# Field ratio and singularity exponent at a capped metal edge

We modelled the sharp upper edge of a long metal line, with permittivity $k_1$ beside the sidewall and a cap of permittivity $k_2$ above. Close to the edge, the potential relative to the metal grows as $u\propto r^p$ with distance $r$. The exponent requires a series of distances; the ratio of cap field $E_2$ to sidewall-dielectric field $E_1$ requires only one. The three material curves in panel (a) reach $E_2/E_1=1$ at different $k_2$, yet in panel (b) these crossings merge at a single green square, whose abscissa is the exponent for a uniform dielectric.

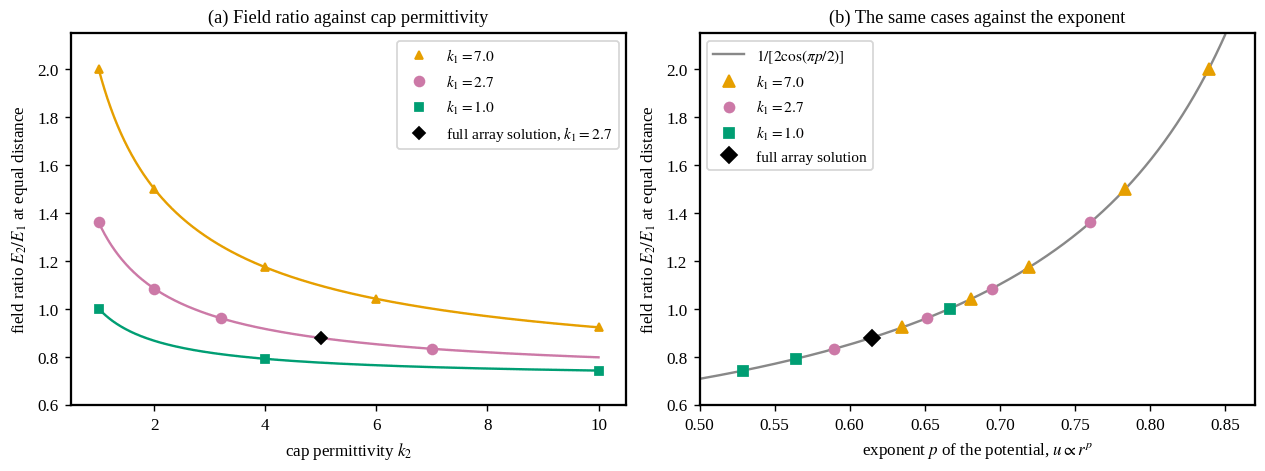

**Figure 1.** Field ratio at equal $r$ against (a) cap permittivity and (b) exponent. Lines and coloured markers: analytic leading-order result. Black diamond: numerical solution for a line array, sampled at $r\le0.02$ nm to test the continuum model, not to represent positions in a real line.

The ratio therefore predicts the radial growth of the field, $E\propto r^{p-1}$. At the orange triangle with ratio 1.5, $p\approx0.78$, so halving $r$ multiplies the field by $2^{0.22}\approx1.2$. The green square just below 0.8, read the same way, gives 1.4: the relatively weaker cap field accompanies the steeper singularity.